# Sub-thermal range and crossing current of a field-driven tunnel transistor

## Model and conventions

At fixed drain bias we describe the current of a field-driven tunnel transistor by

$$I=A\,e^{-B/V},\qquad V>0. \tag{1}$$

The gate drive $V$ is measured from the zero-field point, the gate voltage at which the field in the tunnel junction vanishes. The current $A$ and the voltage $B$ are positive constants, independent of $V$ and of the temperature $T$. We take Eq. (1) as the whole drain current, with no series resistance. The last two sections add, one at a time, a bias-dependent prefactor and a leakage floor.

The **point swing** is $S=dV/d\log_{10}I$, the gate voltage needed per decade of current. Our benchmark is a Boltzmann current proportional to $e^{-E_b/kT}$, with a constant prefactor and a barrier $E_b$ that the gate lowers at a rate $|dE_b/dV|\le q$. Here $q$ is the elementary charge and $k$ is Boltzmann's constant. The smallest swing of such a current is the thermal limit

$$S_{\rm th}=V_T\ln 10,\qquad V_T=kT/q .$$

**Sub-thermal** means $S<S_{\rm th}$.

The worked case is an InGaAs tunnel transistor whose fitted $B$ is given as 4 V, at $T$ = 300 K. Then $V_T$ = 25.9 mV and $S_{\rm th}$ = 59.5 mV/dec. For absolute currents we use an assumed prefactor $A$ = 0.1 mA, so these currents belong to the model. The crossing voltage and the ratios $I/A$ from Eq. (1) do not depend on that choice.

## Dimensional analysis

The five quantities $I$, $A$, $V$, $B$ and $V_T$ involve two independent dimensions, current and voltage. By the Buckingham theorem they form three dimensionless groups, which we choose as

$$\frac{I}{A},\qquad y=\frac{B}{V},\qquad \lambda=\sqrt{\frac{B}{V_T}} .$$

Equation (1) links the first two through $y=\ln(A/I)$. It does not contain $\lambda$, so temperature enters through the benchmark alone. The condition $S=S_{\rm th}$ supplies a second relation. Its solution must therefore be a voltage equal to $B$ times a function of $\lambda$, and a current equal to $A$ times another function of $\lambda$.

## The crossing

Differentiating Eq. (1) gives $d\ln I/dV=B/V^2$, and hence

$$S=\ln 10\,\frac{V^2}{B}=\ln 10\,\frac{B}{\ln^2(A/I)},\qquad \frac{S}{S_{\rm th}}=\frac{\lambda^2}{y^2}. \tag{2}$$

Both $S$ and $I$ rise monotonically with $V$, so the swing crosses the thermal limit once, at $y=\lambda$. The point swing is sub-thermal if and only if $V<V_\times$, or equivalently $I<I_\times$, where

$$\boxed{V_\times=\sqrt{\frac{BkT}{q}},\qquad I_\times=A\exp\left(-\sqrt{\frac{qB}{kT}}\right)=Ae^{-\lambda}} \tag{3}$$

The crossing voltage is the geometric mean of the two voltage scales: $V_\times=\lambda V_T=B/\lambda$.

In the worked case $\lambda$ = 12.44, $V_\times$ = 322 mV and $I_\times/A$ = 3.96 × 10⁻⁶. The sub-thermal range ends 5.40 decades below $A$, at a model current of 0.396 nA.

## Regimes of the gate drive

### Below the crossing

As $V\to0$ the swing vanishes as $V^2$, while the current vanishes faster than any power of $V$. To express this trade in terms of current, take a point $n$ decades below $I_\times$ and define $z=n\ln 10/\lambda$. Then $y=\lambda(1+z)$, and Eq. (2) becomes

$$\frac{S}{S_{\rm th}}=\frac{1}{(1+z)^2}=\begin{cases}1-2z+3z^2-\dots, & z\ll1,\\[2pt] z^{-2}\,(1-2/z+\dots), & z\gg1.\end{cases}$$

The crossover $z=1$ lies $\lambda/\ln 10$ decades below $I_\times$, where the swing is a quarter of the thermal limit. Half the thermal limit requires $z=\sqrt2-1$. In the worked case that is 2.24 decades of current below the crossing.

### Near the crossing

Put $V=V_\times(1+\delta)$ with $\delta>-1$. Since $\lambda\delta=(V-V_\times)/V_T$,

$$\ln\frac{I}{I_\times}=\frac{\lambda\delta}{1+\delta}=\frac{V-V_\times}{V_T}-\frac{\lambda\delta^2}{1+\delta}.$$

The first term describes a current at the thermal limit passing through the crossing point. The second term is negative on both sides. On a logarithmic current axis the tunnel curve thus touches this thermal line at $V_\times$ and lies below it elsewhere.

For $\lambda\gg1$ the gap in $\ln I$ reaches order one at $|\delta|\approx\lambda^{-1/2}$, that is, at $|V-V_\times|\approx\sqrt\lambda\,V_T$. This width is 91.2 mV in the worked case.

### Above the crossing

The transconductance is $g_m=dI/dV=(A/B)\,y^2e^{-y}$. It peaks at $y=2$, where $V=B/2$ and $g_m=(A/B)\,(2/e)^2$. This inflection point separates the convex part of $I(V)$ from the concave part. For $V\gg B$ the model current saturates:

$$I=A\left(1-\frac{B}{V}+\frac{B^2}{2V^2}-\dots\right).$$

For $\lambda>2$ the scales are ordered as $V_T<V_\times<B/2$, so the sub-thermal range ends before the transconductance peaks. The worked case has this ordering:

| Point | $V$ (V) | $I/A$ | $S$ (mV/dec) |
|---|---|---|---|
| $V_\times/2$ | 0.161 | 1.57 × 10⁻¹¹ | 14.9 |
| $V_\times$ | 0.322 | 3.96 × 10⁻⁶ | 59.5 |
| $2V_\times$ | 0.643 | 0.00199 | 238 |
| $B/2$ | 2 | 0.135 | 2300 |

## Scaling with $B$ and temperature

For $\lambda\ll1$ the crossing lies at $V_\times\gg B$, in the saturated part of the curve, and $I_\times/A=1-\lambda+\lambda^2/2-\dots$ approaches one. For $\lambda\gg1$ the crossing current is an exponentially small fraction of $A$. The crossover is $\lambda=1$, or $B=V_T$, where $I_\times=A/e$. The worked case has $B/V_T$ = 155 and lies on the large-$\lambda$ side.

At fixed $A$, Eq. (3) gives the sensitivities

$$\frac{\partial\ln I_\times}{\partial\ln B}=-\frac{\lambda}{2},\qquad \frac{\partial\ln I_\times}{\partial\ln T}=+\frac{\lambda}{2}.$$

Replacing $B$ by $B(1+\epsilon)$ changes $\ln I_\times$ by

$$-\lambda\left(\sqrt{1+\epsilon}-1\right)=-\frac{\lambda\epsilon}{2}+\frac{\lambda\epsilon^2}{8}-\dots$$

An increase of 10 % in the fitted $B$ therefore multiplies the crossing current by 0.545. Cooling lowers both $V_\times$ and $I_\times$, because the benchmark steepens while Eq. (1) stays fixed. The ratio $I_\times/A$ depends on $B/T$, whereas $V_\times$ depends on $BT$:

| $B$ (V) | $T$ (K) | $\lambda$ | $V_\times$ (mV) | $I_\times/A$ |
|---|---|---|---|---|
| 1 | 300 | 6.22 | 161 | 0.00199 |
| 4 | 300 | 12.4 | 322 | 3.96 × 10⁻⁶ |
| 16 | 300 | 24.9 | 643 | 1.57 × 10⁻¹¹ |
| 4 | 75 | 24.9 | 161 | 1.57 × 10⁻¹¹ |

Inverting Eq. (3) gives a design condition. The point swing stays sub-thermal up to and including a target current $I_{\rm on}<A$ if and only if

$$B<V_T\ln^2(A/I_{\rm on}). \tag{4}$$

For a target of 1000 nA the model needs $B$ below 0.548 V.

### What sets $B$

Consider a two-band model semiconductor with gap $E_g$ and equal band-edge masses $m$. At an energy $E$ inside the gap, measured from one band edge, take the decay constant to be $\kappa=\sqrt{2mE(1-E/E_g)}/\hbar$. In a uniform field $F$ the energy varies along the tunnel path as $E=qFx$. The WKB transmission is $\exp(-2\int\kappa\,dx)$, and with $\int_0^1\sqrt{s(1-s)}\,ds=\pi/8$ its exponent is

$$2\int\kappa\,dx=\frac{F_0}{F},\qquad F_0=\frac{\pi\sqrt{mE_g^3}}{2\sqrt2\,q\hbar}.$$

Let the gate set the field through a constant electrostatic length $\ell$, so that $F=V/\ell$. A current proportional to the transmission then has the form of Eq. (1), with

$$B=F_0\ell,\qquad \lambda\propto m^{1/4}E_g^{3/4}\ell^{1/2}T^{-1/2}.$$

With assumed values $m$ = 0.04 electron masses and $E_g$ = 0.75 eV, the model has $F_0$ = 0.523 V/nm. The given $B$ then corresponds to $\ell$ = 7.65 nm. Halving $\ell$ at fixed $A$ multiplies $I_\times$ by $\exp[\lambda(1-1/\sqrt2)]$ = 38.2. Meeting Eq. (4) through the length alone requires $\ell$ below 1.05 nm.

## Average swing over a finite range

Equation (3) concerns the slope at one point. Between an off state $(V_1,I_1)$ and an on state $(V_2,I_2)$, the current rises by $\ln(I_2/I_1)=B(V_2-V_1)/(V_1V_2)$. The **average swing** is therefore

$$\bar S=\frac{V_2-V_1}{\log_{10}(I_2/I_1)}=\ln 10\,\frac{V_1V_2}{B}, \tag{5}$$

the geometric mean of the point swings at the two ends. It is sub-thermal if and only if $V_1V_2<V_\times^2$, or equivalently

$$B<V_T\ln(A/I_1)\ln(A/I_2). \tag{6}$$

The on state can thus lie above the crossing, provided the off state lies far enough below it. For an off state $n$ decades below $I_\times$, the average reaches the thermal limit at $\ln(A/I_2)=\lambda/(1+z)$. This on state lies

$$n'=\frac{n}{1+z}$$

decades above $I_\times$. For $z\ll1$ the range is symmetric to leading order, with $n'\approx n(1-z)$. For $z\gg1$ the gain saturates, with $n'\approx(\lambda/\ln 10)(1-1/z)$.

For an off current of 0.01 nA, the model has $n$ = 1.60 and $n'$ = 1.23. Its average swing stays sub-thermal up to 6.78 nA. Reaching the target of 1000 nA gives $\bar S$ = 124 mV/dec, above the thermal limit. By Eq. (6), a sub-thermal average over that whole range needs $B$ below 1.92 V.

## A power-law prefactor

Keep $B$ and replace Eq. (1) by

$$I=A\,u^p\,e^{-B/V},\qquad u=V/V_\times,\quad p>0.$$

Here $V_\times$ and $I_\times$ keep their values from Eq. (3), so the new curve passes through the old crossing point. Its logarithmic slope is $p/V+B/V^2$, which decreases monotonically. Setting it equal to $1/V_T$ gives $u-1/u=p/\lambda$, and the new crossing is

$$V_p=V_T\left(\frac p2+\sqrt{\lambda^2+\frac{p^2}{4}}\right)=V_\times e^{\theta},\qquad \sinh\theta=\frac{p}{2\lambda}.$$

The two terms under the root are equal at the crossover $\lambda=p/2$. On either side,

$$V_p=\begin{cases}V_\times\left(1+\dfrac{p}{2\lambda}+\dfrac{p^2}{8\lambda^2}+\dots\right), & \lambda\gg p/2,\\[8pt] pV_T+\dfrac{B}{p}+\dots, & \lambda\ll p/2.\end{cases}$$

The current $I_p$ at the new crossing obeys

$$\ln\frac{I_p}{I_\times}=p\theta+\lambda\left(1-e^{-\theta}\right)=\frac p2+\frac{3p^2}{8\lambda}+O(\lambda^{-2}).$$

As $\lambda\to\infty$ the relative shift in voltage vanishes, but the current ratio tends to $e^{p/2}$. The reason is that the absolute shift tends to $pV_T/2$, on a curve whose logarithmic slope there is $1/V_T$. With an assumed $p$ = 2, the model gives $V_p$ = 348 mV and $I_p/I_\times$ = 3.07.

## A leakage floor

Return to a constant prefactor and add a gate-independent leakage current $I_0=rA$ with $r>0$. The total current is $I=A(r+e^{-y})$, still with $y=B/V$. The floor adds to the current without adding to its derivative, so

$$\frac{S}{S_{\rm th}}=\frac{\lambda^2}{y^2}\left(1+re^{y}\right). \tag{7}$$

The swing now diverges at both small and large drive. It is sub-thermal where

$$r<G(y)=\left(\frac{y^2}{\lambda^2}-1\right)e^{-y}.$$

### The critical floor

The function $G$ is positive for $y>\lambda$. Its derivative has the sign of $\lambda^2+2y-y^2$, so it has a single maximum, at $y_c=1+\sqrt{1+\lambda^2}$. A sub-thermal window exists if and only if $I_0$ is below

$$I_{0,c}=A\,\frac{2y_c}{\lambda^2}\,e^{-y_c}. \tag{8}$$

For $\lambda\gg1$, inserting $y_c=\lambda+1+1/(2\lambda)+\dots$ gives

$$\frac{I_{0,c}}{I_\times}=\frac{2}{e\lambda}\left(1+\frac{1}{2\lambda}+\dots\right).$$

In the worked case Eq. (8) gives a ratio of 0.0616, and the expansion gives 0.0615. A floor of 0.0244 nA, less than a tenth of $I_\times$, is enough to close the model's window.

### Below the critical floor

For $I_0<I_{0,c}$ the two roots of $G(y)=r$ bound the window. Near $y=\lambda$ we have $G\approx2(y-\lambda)e^{-\lambda}/\lambda$. For $I_0\ll I_\times$ and $\lambda I_0\ll I_\times$ the upper voltage edge therefore moves to $V_\times[1-I_0/(2I_\times)]$.

The derivative of Eq. (7) vanishes where $re^y(y-2)=2$, which has one root. In terms of the principal branch $W$ of the Lambert function, the root and the minimum swing are

$$y_m=2+W\!\left(\frac{2}{e^2r}\right),\qquad S_{\min}=\frac{B\ln 10}{y_m(y_m-2)}.$$

With $L=\ln(A/I_0)$ the root condition reads $y_m=L-\ln[(y_m-2)/2]$. For $L\gg1$, one iteration gives $y_m\approx L-\ln(L/2)$, and so

$$S_{\min}\approx\frac{B\ln 10}{L^2}\left[1+\frac{2+2\ln(L/2)}{L}\right].$$

To leading order, the minimum swing falls as the inverse square of the logarithm of $A/I_0$.

With an assumed floor of 0.001 nA, the model's window runs from 215 mV to 321 mV and spans 2.34 decades of total current. Within it the swing reaches its minimum of 38.8 mV/dec at a drive of 243 mV.

The plot below shows the point swing against gate drive at $B$ = 4 V, $T$ = 300 K and $A$ = 0.1 mA, with no floor, with the assumed floor of 0.001 nA and with the critical floor of 0.0244 nA. Without a floor the swing is sub-thermal at every drive below $V_\times$, whereas the assumed floor turns the curve upward at low drive and leaves a window whose upper edge has barely moved. At the critical floor the window shrinks to the single point $V=B/y_c$ = 297 mV, where the curve touches the thermal limit.

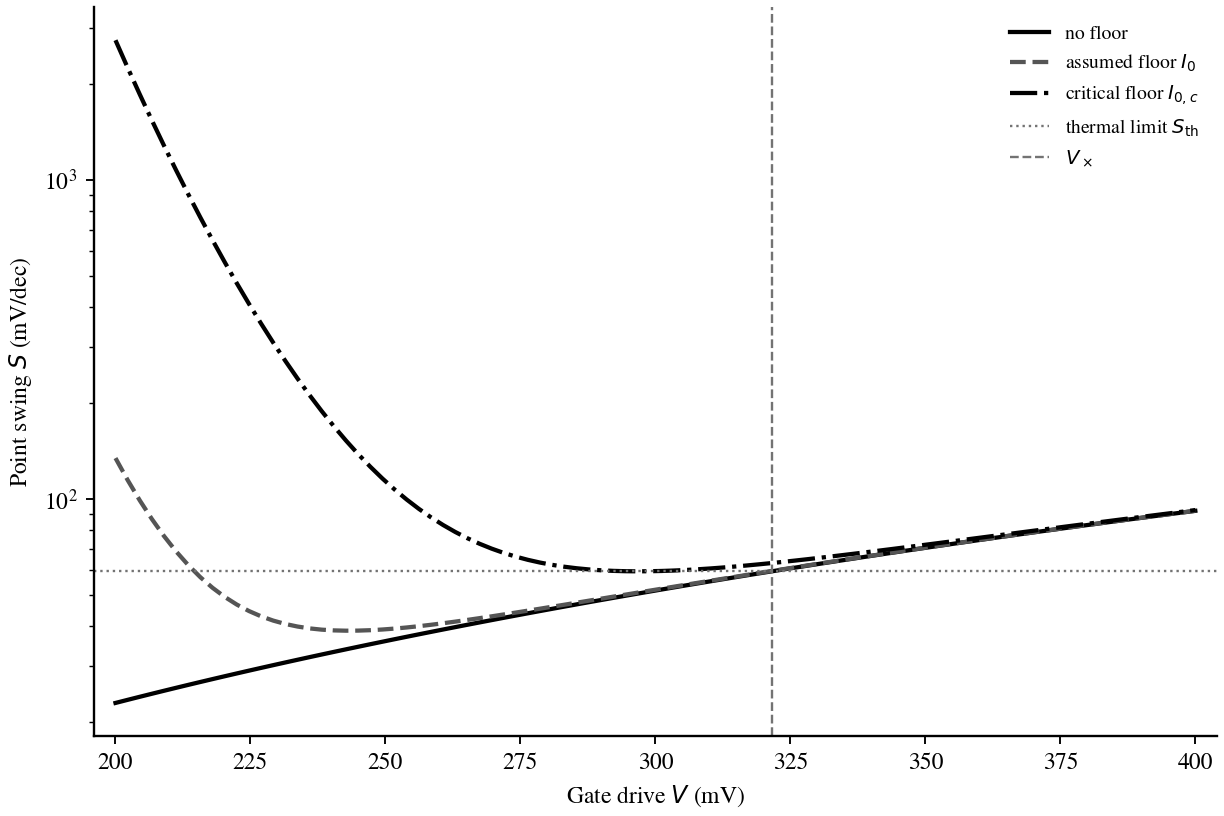

